# Film thickness under central dispense on a spinning wafer

## Statement

A Newtonian etchant of kinematic viscosity $\nu$ is dispensed at the constant volume rate $Q$ onto the centre of a horizontal wafer that spins at the constant angular velocity $\omega$. Outside the impact zone of the jet, the steady film has at radius $r$ the leading-order thickness

$$
h_0(r)=\left[\frac{3\nu Q}{2\pi\omega^2r^2}\right]^{1/3}. \tag{1}
$$

Leading order means the limit in which four dimensionless groups tend to zero:

$$
\varepsilon=\frac{\omega^2h_0^4}{\nu^2},\qquad
\lambda=\frac{h_0^2}{r^2},\qquad
\Gamma=\frac{g h_0}{\omega^2r^2},\qquad
K=\frac{\sigma h_0}{\rho\,\omega^2r^4}. \tag{2}
$$

They measure inertia, slenderness, gravity and surface tension. Here $g$ is the gravitational acceleration, $\sigma$ the surface tension and $\rho$ the density. The first-order effects of inertia, gravity and surface tension are

$$
h=h_0\left[1+\frac{62}{315}\,\varepsilon-\frac29\,\Gamma+\frac{32}{81}\,K\right], \tag{3}
$$

up to terms of order $\lambda$ and terms of second order in the groups.

The inertia group can be written as a ratio of radii:

$$
\varepsilon=\left(\frac{r_*}{r}\right)^{8/3},\qquad
r_*=\left[\frac{3Q}{2\pi\sqrt{\nu\omega}}\right]^{1/2}. \tag{4}
$$

Small inertia therefore means $r\gg r_*$. This condition is separate from the requirement that $r$ lie outside the impact zone.

## Premises and conventions

Cylindrical coordinates $(r,\theta,z)$ rotate with the wafer. The wafer surface is $z=0$, the free surface is $z=h(r)$, and $z$ points upward. The velocity components relative to the wafer are $u$ (radial), $v$ (azimuthal, positive in the sense of rotation) and $w$ (vertical). Subscripts $r$ and $z$ on $u,v,w,p$ denote partial derivatives, and a prime on $h$ denotes $d/dr$.

1. The flow is steady and axisymmetric, and the film covers the wafer without a break.
2. The liquid is Newtonian, with uniform $\rho$, $\nu$ and $\sigma$.
3. The liquid does not slip on the wafer: $u=v=w=0$ at $z=0$.
4. The gas has uniform pressure and exerts no shear on the film.
5. No liquid volume is lost by evaporation or reaction, so the entire rate $Q$ crosses every circle outside the impact zone.
6. Outside the impact zone, the flow varies radially over distances of order $r$. This premise excludes hydraulic jumps and the edge region of the wafer.

## Proof of the leading-order result

### Step 1: the equations of motion

In the rotating frame, the centrifugal acceleration is $\omega^2r$ outward. The Coriolis acceleration has the radial component $2\omega v$ and the azimuthal component $-2\omega u$. The radial and azimuthal Navier–Stokes equations are

$$
uu_r+wu_z-\frac{v^2}{r}
=\omega^2r+2\omega v-\frac{p_r}{\rho}
+\nu\left(u_{zz}+u_{rr}+\frac{u_r}{r}-\frac{u}{r^2}\right), \tag{5}
$$

$$
uv_r+wv_z+\frac{uv}{r}
=-2\omega u+\nu\left(v_{zz}+v_{rr}+\frac{v_r}{r}-\frac{v}{r^2}\right). \tag{6}
$$

Incompressibility gives

$$
\frac1r\frac{\partial(ru)}{\partial r}+w_z=0. \tag{7}
$$

### Step 2: the leading balance

The centrifugal drive is balanced by viscous shear across the film. Equating the sizes $\omega^2r$ and $\nu U/h^2$ gives the radial velocity scale $U=\omega^2rh^2/\nu$. Equation (7) then gives $w$ the size $Uh/r$.

Relative to $\omega^2r$, the other terms of (5) have these sizes:

- The convective terms $uu_r$ and $wu_z$ have size $U^2/r$, and their ratio to the drive is $\omega^2h^4/\nu^2$, of order $\varepsilon$.
- In (6), the balance $\nu v/h^2\sim\omega U$ gives $v\sim\omega r\,\varepsilon$. The Coriolis term $2\omega v$ is therefore of order $\varepsilon$, and $v^2/r$ is of order $\varepsilon^2$.
- The viscous terms with radial derivatives are smaller than $\nu u_{zz}$ by the factor $h^2/r^2$, of order $\lambda$.
- Gravity produces a pressure of size $\rho gh$. Its radial gradient gives a relative term of order $\Gamma$.
- Surface tension produces a pressure of size $\sigma h/r^2$. Its radial gradient gives a relative term of order $K$.
- Vertical viscous forces produce a pressure of size $\rho\nu U/r$. Its gradient gives a relative term of order $\lambda$. Vertical inertia gives a term of order $\varepsilon\lambda$.

In the limit where all four groups vanish, (5) becomes

$$
\nu u_{zz}=-\omega^2r. \tag{8}
$$

### Step 3: the condition at the free surface

Zero shear stress along the free surface in the $r$–$z$ plane requires

$$
(1-h'^2)(u_z+w_r)+2h'(w_z-u_r)=0\quad\text{at }z=h.
$$

The slope $h'$ has size $h/r$. The terms other than $u_z$ are thus smaller than $U/h$ by the factor $h^2/r^2$. At leading order,

$$
u_z=0\quad\text{at }z=h. \tag{9}
$$

### Step 4: the velocity profile

One integration of (8), with (9), gives

$$
u_z=\frac{\omega^2r}{\nu}(h-z).
$$

A second integration, with $u=0$ at $z=0$, gives

$$
u=\frac{\omega^2r}{\nu}\left(hz-\frac{z^2}{2}\right). \tag{10}
$$

The radial volume flux per unit length of circumference is

$$
q=\int_0^h u\,dz
=\frac{\omega^2r}{\nu}\left(\frac{h^3}{2}-\frac{h^3}{6}\right)
=\frac{\omega^2rh^3}{3\nu}. \tag{11}
$$

### Step 5: conservation of volume

Multiply (7) by $r$ and integrate from $z=0$ to $z=h$. By Leibniz's rule,

$$
\frac{d}{dr}(rq)-r\,u(r,h)\,h'+r\,w(r,h)=0.
$$

The free surface is a stream surface of the steady flow, so $w(r,h)=u(r,h)h'$. The last two terms cancel, and $rq$ is constant. By premise 5, the flow through a circle of radius $r$ is

$$
Q=2\pi rq=\frac{2\pi\omega^2r^2h^3}{3\nu}. \tag{12}
$$

For positive $Q$, equation (12) has one positive root $h$, which is (1). Substituting (1) into $\varepsilon=\omega^2h_0^4/\nu^2$ gives (4). $\blacksquare$

## Proof of the first-order terms

### Inertia

Set $\lambda$, $\Gamma$ and $K$ to zero and retain the first power of $\varepsilon$. Let $s=z/h$. From (1), $rh'=-2h/3$ at leading order. With this slope, (10) and (7) give

$$
u_r=\frac{\omega^2}{\nu}\left(\frac{hz}{3}-\frac{z^2}{2}\right),\qquad
w=-\frac{\omega^2}{\nu}\left(\frac{2hz^2}{3}-\frac{z^3}{3}\right).
$$

The convective terms of (5) are therefore

$$
uu_r+wu_z=\frac{\omega^4rh^4}{\nu^2}
\left(-\frac{s^2}{3}+\frac{s^3}{3}-\frac{s^4}{12}\right). \tag{13}
$$

In (6), the convective terms are smaller than $2\omega u$ by a factor of order $\varepsilon$. The leading azimuthal balance is $\nu v_{zz}=2\omega u$. The conditions are $v=0$ at the wafer and, since the azimuthal shear stress vanishes, $v_z=0$ at the free surface. Two integrations give

$$
v=\frac{2\omega^3rh^4}{\nu^2}
\left(\frac{s^3}{6}-\frac{s^4}{24}-\frac{s}{3}\right). \tag{14}
$$

This velocity is negative for $0<s\le1$: the liquid lags behind the wafer, and the Coriolis term reduces the outward drive.

Write the corrected radial velocity as

$$
u=\frac{\omega^2rh^2}{\nu}\left[s-\frac{s^2}{2}+\varepsilon\varphi(s)\right].
$$

The first-order part of (5) is $\nu u_{zz}+\omega^2r=uu_r+wu_z-2\omega v$. Inserting (13) and (14) gives

$$
\varphi''=\frac{4s}{3}-\frac{s^2}{3}-\frac{s^3}{3}+\frac{s^4}{12},
\qquad \varphi(0)=0,\quad \varphi'(1)=0. \tag{15}
$$

Here primes on $\varphi$ denote derivatives with respect to $s$. Integrating twice and fixing the linear term by $\varphi'(1)=0$ gives

$$
\varphi=\frac{2s^3}{9}-\frac{s^4}{36}-\frac{s^5}{60}+\frac{s^6}{360}-\frac{22s}{45},
\qquad
\int_0^1\varphi\,ds=-\frac{62}{315}. \tag{16}
$$

The flux becomes

$$
q=\frac{\omega^2rh^3}{3\nu}\left(1-\frac{62}{105}\,\varepsilon\right).
$$

Since $2\pi rq=Q$, this gives $h^3(1-62\varepsilon/105)=h_0^3$. Expansion of the cube root to first order gives $h=h_0(1+62\varepsilon/315)$. Replacing $h$ by $h_0$ inside $\varepsilon$ changes the result at second order. Inertia thus thickens the film.

### Gravity and surface tension

The hydrostatic and capillary contributions to the pressure, measured from the gas pressure, are

$$
p=\rho g(h-z)-\sigma\,\frac1r\frac{d}{dr}\left(r\frac{dh}{dr}\right).
$$

The small-slope form of the curvature has a relative error of order $\lambda$. For $h\propto r^{-2/3}$, the curvature expression equals $4h/(9r^2)$. It follows that

$$
-\frac{p_r}{\rho}
=\frac{2gh}{3r}-\frac{32\,\sigma h}{27\,\rho r^3}
=\omega^2r\left(\frac23\,\Gamma-\frac{32}{27}\,K\right). \tag{17}
$$

This acceleration does not depend on $z$. It multiplies the drive in (8), and hence the flux at fixed $h$, by $1+2\Gamma/3-32K/27$. At fixed $Q$, the thickness changes by the inverse cube root of this factor. Its first-order expansion supplies the last two terms of (3). Effects of different groups add at first order, which completes the proof of (3). $\blacksquare$

## Consequences at leading order

**Scaling.** At fixed values of the other quantities, $h_0$ varies as $Q^{1/3}$, $\nu^{1/3}$, $\omega^{-2/3}$ and $r^{-2/3}$. Doubling the spin speed divides the thickness by $2^{2/3}$. Multiplying the dispense rate by eight doubles it.

**Speeds.** The depth-averaged radial speed is

$$
\bar u=\frac{Q}{2\pi rh_0}=\frac{\omega^2rh_0^2}{3\nu}.
$$

By (10), the radial speed at the free surface is $u_s=\omega^2rh_0^2/(2\nu)=3\bar u/2$. Both speeds vary as $r^{-1/3}$ and so decrease outward.

**Liquid hold-up.** The volume between the radii $r_a$ and $r_b$, both outside the impact zone, is

$$
V=\int_{r_a}^{r_b}2\pi rh_0\,dr
=\frac{3\pi}{2}\left[r_b^2h_0(r_b)-r_a^2h_0(r_a)\right]. \tag{18}
$$

A point moving at the depth-averaged speed crosses this region in the time

$$
t=\int_{r_a}^{r_b}\frac{dr}{\bar u}=\frac VQ. \tag{19}
$$

## Numerical illustration: phosphoric acid on a 200 mm wafer

The model liquid represents phosphoric acid at 160 °C. Its kinematic viscosity is assumed to be 3 mm²/s, and its ratio $\sigma/\rho$ is assumed to be 40 cm³/s². The temperature is uniform and enters through these two parameters. The wafer makes 10 revolutions per second, so $\omega$ = 62.8 rad/s. The dispense rate is 15 cm³/s, and $g$ = 9.81 m/s². The impact zone is assumed to lie inside $r$ = 40 mm. The outermost radius in the table is the nominal wafer radius, where the formula gives the film profile without an edge region.

Equation (4) gives $r_*$ = 22.8 mm, which is smaller than each radius in the table. The column "inertial change" contains $62\varepsilon/315$, and the last column contains $h_0(1+62\varepsilon/315)$.

| $r$ (mm) | $h_0$ (mm) | $\varepsilon$ | inertial change (%) | corrected thickness (mm) |
|---:|---:|---:|---:|---:|
| 40 | 0.150 | 0.224 | 4.42 | 0.157 |
| 70 | 0.104 | 0.0505 | 0.993 | 0.105 |
| 100 | 0.0816 | 0.0195 | 0.384 | 0.0820 |

The remaining groups decrease with radius, because $\lambda\propto r^{-10/3}$, $\Gamma\propto r^{-8/3}$ and $K\propto r^{-14/3}$. Their largest values in the tabulated range therefore occur at the innermost radius: $\lambda$ = 1.41 × 10⁻⁵, $\Gamma$ = 2.34 × 10⁻⁴ and $K$ = 5.95 × 10⁻⁷. By (3), gravity changes the thickness there by −0.00519 %, and surface tension changes it by 2.35 × 10⁻⁵ %.

How far does inertia lift the film above its leading-order profile between the impact zone and the nominal wafer radius? The thickness is plotted against $r$ with and without the inertial term, for $\nu$ = 3 mm²/s, a dispense rate of 15 cm³/s and 10 revolutions per second. Both curves fall outward and draw together, as the inertial thickening shrinks from 4.42 % at the innermost radius to 0.384 % at the outermost.

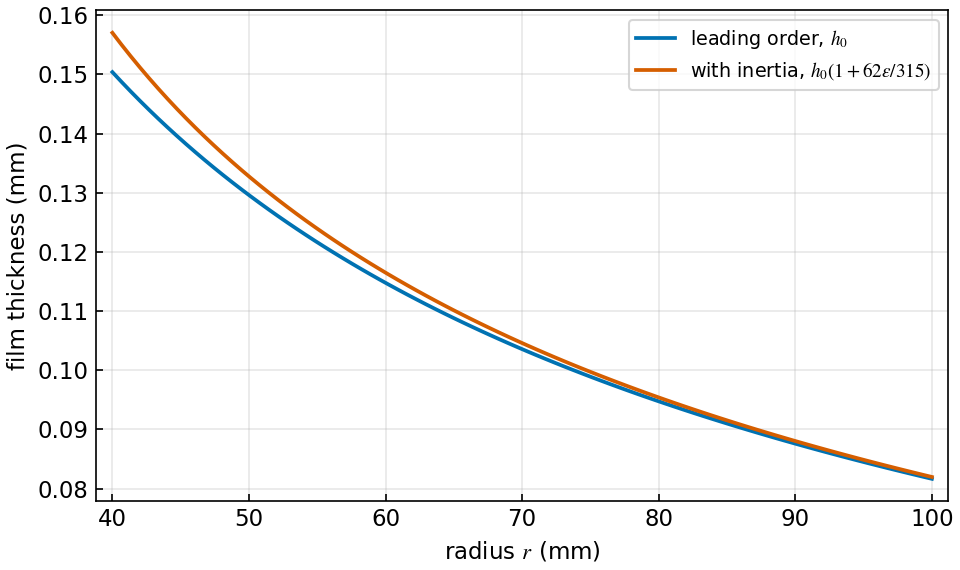

At the nominal wafer radius, the leading-order radial speed is 439 mm/s at the free surface and 292 mm/s averaged over the depth. Between the innermost and outermost tabulated radii, the film holds 2.71 cm³ of liquid, and the transit time from (19) is 0.181 s. For this model liquid, the leading-order film thickness at the nominal wafer radius is **0.0816 mm**.